SILICON RECESS FROM THE OXIDE BALANCE
Solution key

PROBLEM

A silicon fin crosses under a dummy gate. Beside the gate, the fin top carries an oxide cap and faces an oxygen-containing halogen plasma during the gate overetch. The plasma removes oxide from the outer surface, while oxygen passing through the cap turns silicon beneath it into new oxide. The cap has thickness d₀ at the start and d₁ at the end, and the plasma removes a total oxide thickness e.

(a) Find the silicon thickness s consumed, from a count of silicon atoms.
(b) Evaluate the conversion factor from densities.
(c) Show that s is the recess left after the oxide is stripped.
(d) Show that the result does not depend on the time course of growth and etching.
(e) Confirm it by solving an explicit growth law.
(f) Find the standard deviation of s.
(g) Evaluate the recess for a model fin top.

PREMISES AND CONVENTIONS

P1. The fin top is treated as flat. Growth, etching and displacement run along its normal, so every balance can be written per unit area.

P2. Oxide covers the silicon throughout. Silicon atoms therefore leave the crystal by becoming oxide, and no silicon is etched directly.

P3. The initial and the grown oxide are both SiO₂ of the same uniform density. Nothing is deposited on the cap.

P4. The thickness e is the number of silicon atoms carried away in etched oxide per unit area, divided by the number of silicon atoms per unit volume of oxide. It is a positive quantity and includes oxide that was grown and etched within the same overetch.

P5. The strip removes all oxide and no silicon. No silicon is consumed between the reading of d₁ and the strip.

P6. The silicon-oxide interface under the dummy gate does not move. It lies at the same height as the interface beside the gate at the start of the overetch.

The coordinate z points into the silicon, and z = 0 is the interface at the start. The recess is the depth of the stripped silicon surface below z = 0.

Symbols: n_Si is the number of silicon atoms per unit volume of silicon, and n_ox is the number of silicon atoms per unit volume of oxide. The grown oxide thickness is g.

SOLUTION

(a) Atom balance [4 marks]

Count the silicon atoms held in the oxide cap, per unit area.

At the start: n_ox d₀.
Gained from the consumed silicon: n_Si s.
Lost to the plasma: n_ox e.
At the end: n_ox d₁.

By P2 and P3 there is no other gain or loss. Conservation of silicon atoms gives

n_ox d₁ = n_ox d₀ + n_Si s − n_ox e.   (1)

The atoms gained would fill an oxide layer of thickness g, where

n_ox g = n_Si s.   (2)

Inserting (2) into (1) and dividing by n_ox gives the oxide balance

d₁ = d₀ + g − e, hence g = d₁ − d₀ + e.   (3)

With the ratio r = n_ox/n_Si, equation (2) reads s = r g. Therefore

s = r (d₁ − d₀ + e).   (4)

The signs follow from the balance. A thicker final cap means that more oxide was grown. A thicker initial cap means that less of the final oxide had to be grown. Etched oxide must be added back, because it is absent from the final reading.

Since s cannot be negative under these premises, the readings must satisfy e ≥ d₀ − d₁. Readings that violate this inequality contradict at least one premise or contain a measurement error.

The role of P2 can be made explicit. If an additional silicon thickness b were etched directly, its atoms would never enter the cap. Equation (1) would still fix the oxidised part, and the total silicon loss would be r (d₁ − d₀ + e) + b. Full coverage sets b = 0.

(b) Conversion factor [3 marks]

Let m_Si and m_O be the atomic masses, and let ρ_Si and ρ_ox be the mass densities. One silicon atom accounts for the mass m_Si in the crystal and for the mass m_Si + 2m_O in SiO₂. Thus

n_Si = ρ_Si/m_Si,
n_ox = ρ_ox/(m_Si + 2m_O),

r = (ρ_ox/ρ_Si) · m_Si/(m_Si + 2m_O).   (5)

The atomic masses are m_Si = 28.086 amu and m_O = 15.999 amu. The model fin has an assumed silicon density of 2330 kg/m³ and an assumed oxide density of 2200 kg/m³. These give

n_Si = 5.00 × 10²² cm⁻³,
n_ox = 2.21 × 10²² cm⁻³,
r = 0.44.

For the model, equation (4) becomes

s = 0.44 (d₁ − d₀ + e).   (6)

The reciprocal 1/r = 2.27 is the oxide thickness formed per unit thickness of silicon consumed. By P1 the whole volume change appears along the normal, so no lateral factor enters.

(c) From consumption to recess [4 marks]

At the start, the silicon surface is at z = 0 and the outer oxide surface is at z = −d₀. Consuming a silicon thickness s moves the interface to z = s. The final cap of thickness d₁ lies above it, so its outer surface is at z = s − d₁.

By P5 the strip exposes silicon at z = s. By P6 the interface under the gate is still at z = 0. The height difference between them is

recess = s − 0 = s = r (d₁ − d₀ + e).   (7)

Before the strip, the drop of the outer surface below its own starting position is

D = (s − d₁) − (−d₀) = s + d₀ − d₁.

Equation (3) gives d₀ − d₁ = e − g, and s = r g, so

D = e − (1 − r) g.   (8)

The drop D combines the etched thickness with the swelling that accompanies oxidation. The strip then lowers the exposed surface by a further d₁. Indeed D + d₁ = s + d₀, which is the distance from the original oxide surface to the stripped silicon.

The reference plane matters. Equation (7) counts from the interface at the start of the overetch. Suppose that the initial cap had itself been grown from the fin with the same r, and that neither oxide nor silicon had been removed before the overetch. The growth of the cap would then have consumed a silicon thickness r d₀, and the silicon loss counted from the original bare surface would be s + r d₀.

(d) Independence of the time course [4 marks]

Let d(t) be the cap thickness, G(t) the rate at which new oxide thickness is formed, and R(t) the rate at which oxide thickness is etched. The overetch lasts from t = 0 to t = T. A prime denotes a time derivative.

Applying the atom balance to a short interval gives

d′(t) = G(t) − R(t),   (9)
s′(t) = r G(t).   (10)

Solve (9) for G and insert it into (10):

s′(t) = r [d′(t) + R(t)].

Integrate from 0 to T, with s(0) = 0, d(0) = d₀ and d(T) = d₁:

s(T) = r [d₁ − d₀ + ∫₀ᵀ R(t) dt].

The integral is e by P4, so (4) is recovered. The intermediate values of d have dropped out. For a constant etch rate, e = R T.

If the final thickness equals the initial thickness, then s = r e. An unchanged cap therefore does not imply unchanged silicon: growth has replaced the etched oxide at the expense of the fin.

(e) Confirmation with a growth law [5 marks]

Take a constant etch rate R and the assumed growth law

G = A exp(−d/λ),

where A is a constant rate and λ a constant length, both positive. Equation (9) becomes

d′ = A exp(−d/λ) − R.   (11)

Set y = exp(d/λ). Then y′ = y d′/λ, and (11) turns into the linear equation

y′ = (A − R y)/λ.

The difference y − A/R obeys (y − A/R)′ = −(R/λ)(y − A/R), so it decays exponentially. With y(0) = exp(d₀/λ),

y(t) = A/R + [exp(d₀/λ) − A/R] exp(−R t/λ),   (12)
d(t) = λ ln y(t).

Equation (12) is a weighted mean of exp(d₀/λ) and A/R, with weights exp(−R t/λ) and 1 − exp(−R t/λ). For d₀ > 0 and A > R both values exceed 1. Hence y(t) > 1 and d(t) > 0 at all times, so the law respects P2.

Now integrate the growth itself. Write α = A/R, C = exp(d₀/λ) − α, q = R t/λ and Q = R T/λ = e/λ. Then

g = ∫₀ᵀ A exp(−d/λ) dt = λ ∫₀^Q α/[α + C exp(−q)] dq.

Multiply numerator and denominator by exp(q). The numerator α exp(q) is then the derivative of the denominator α exp(q) + C, so

g = λ ln{[α exp(Q) + C]/(α + C)}.

The denominator is α + C = exp(d₀/λ). The numerator is exp(Q) y(T) = exp(Q + d₁/λ). Therefore

g = λ (Q + d₁/λ − d₀/λ) = e + d₁ − d₀,

in agreement with (3). Both A and λ have cancelled.

The growth and etch rates balance at the thickness d* = λ ln(A/R). A cap that starts at d* stays there, while (10) gives s = r R t. The recess then grows linearly in time under a cap of constant thickness.

(f) Standard deviation [2 marks]

Hold r fixed. Equation (4) has the partial derivatives

∂s/∂d₁ = r, ∂s/∂d₀ = −r, ∂s/∂e = r.

For independent errors with standard deviations σ₁, σ₀ and σ_e, the variances of the terms add:

σ_s = r √(σ₁² + σ₀² + σ_e²).   (13)

If all three equal σ, then σ_s = √3 r σ. An additive offset common to d₀ and d₁ cancels in their difference and does not shift s.

(g) Numerical illustration: oxide-capped fin top [8 marks]

The model fin top has the following data for the dummy-gate overetch:

initial cap thickness d₀ = 3.0 nm
final cap thickness d₁ = 2.6 nm
constant oxide etch rate R = 0.03 nm/s
overetch time T = 60 s

Step 1. The total oxide etched is

e = R T = 1.80 nm.

Step 2. The oxide grown follows from (3):

g = d₁ − d₀ + e = 1.40 nm.

Step 3. The silicon consumed, using the unrounded r, is

s = r g = 0.618 nm.

After the strip, the fin top beside the gate lies 0.618 nm below the silicon under the gate. The cap thickness fell by 0.400 nm, but this net change does not give the silicon loss, because growth replaced part of the etched oxide.

Step 4. Before the strip, equation (8) gives a drop of the outer surface of

D = 1.02 nm.

This exceeds the recess by d₀ − d₁, as the definition of D requires.

Step 5. Let d₀, d₁ and e have independent errors with an assumed standard deviation of 0.1 nm each. Equation (13) gives

σ_s = 0.0764 nm.

The calculated recess is more than three times this standard deviation.

Step 6. The growth law of part (e) provides a check by integration over time. Take an assumed length λ = 1 nm. Setting y(T) = exp(d₁/λ) in (12) and solving for A/R gives

A/R = [exp(d₁/λ) − exp(d₀/λ) exp(−e/λ)]/[1 − exp(−e/λ)] = 12.2.

This exceeds 1, so the cap remains closed. The growth rate rises from 0.0182 nm/s at the start to 0.0271 nm/s at the end. Numerical integration of this rate over the overetch gives g = 1.40 nm and hence s = 0.618 nm, in agreement with Steps 2 and 3.

The silicon consumed, s(t), is compared with the thinning of the cap, d₀ − d(t), in a plot of the growth law for d₀ = 3.0 nm, R = 0.03 nm/s, λ = 1 nm and A/R = 12.2, continued beyond the overetch time of 60 s. The thinning is the larger of the two at first, but the silicon loss overtakes it before the overetch ends. Later the thinning levels off as the cap approaches d*, while the silicon loss keeps growing.

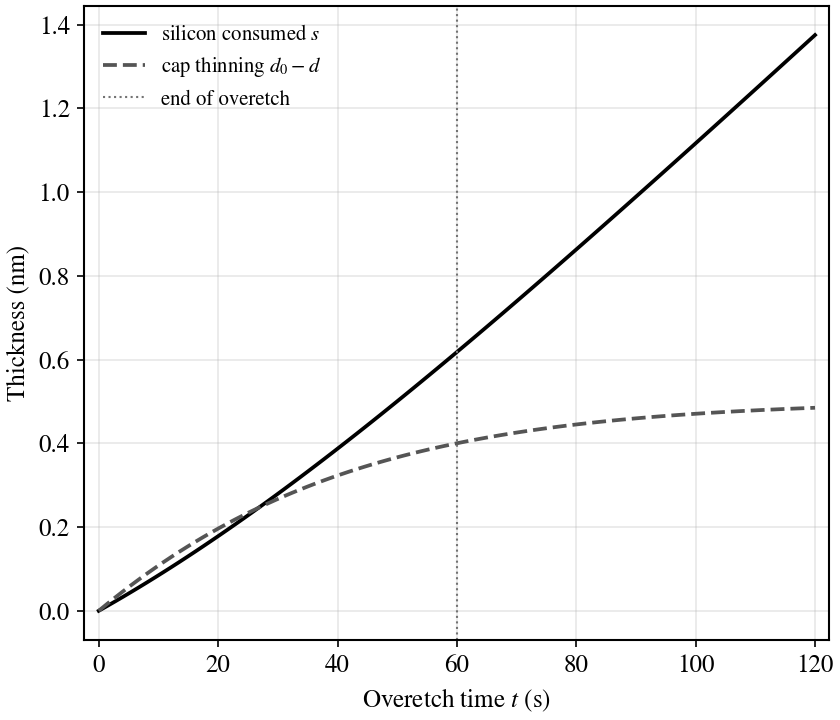

Result for the model fin top:

recess = r (d₁ − d₀ + e) = 0.618 nm, with standard deviation 0.0764 nm.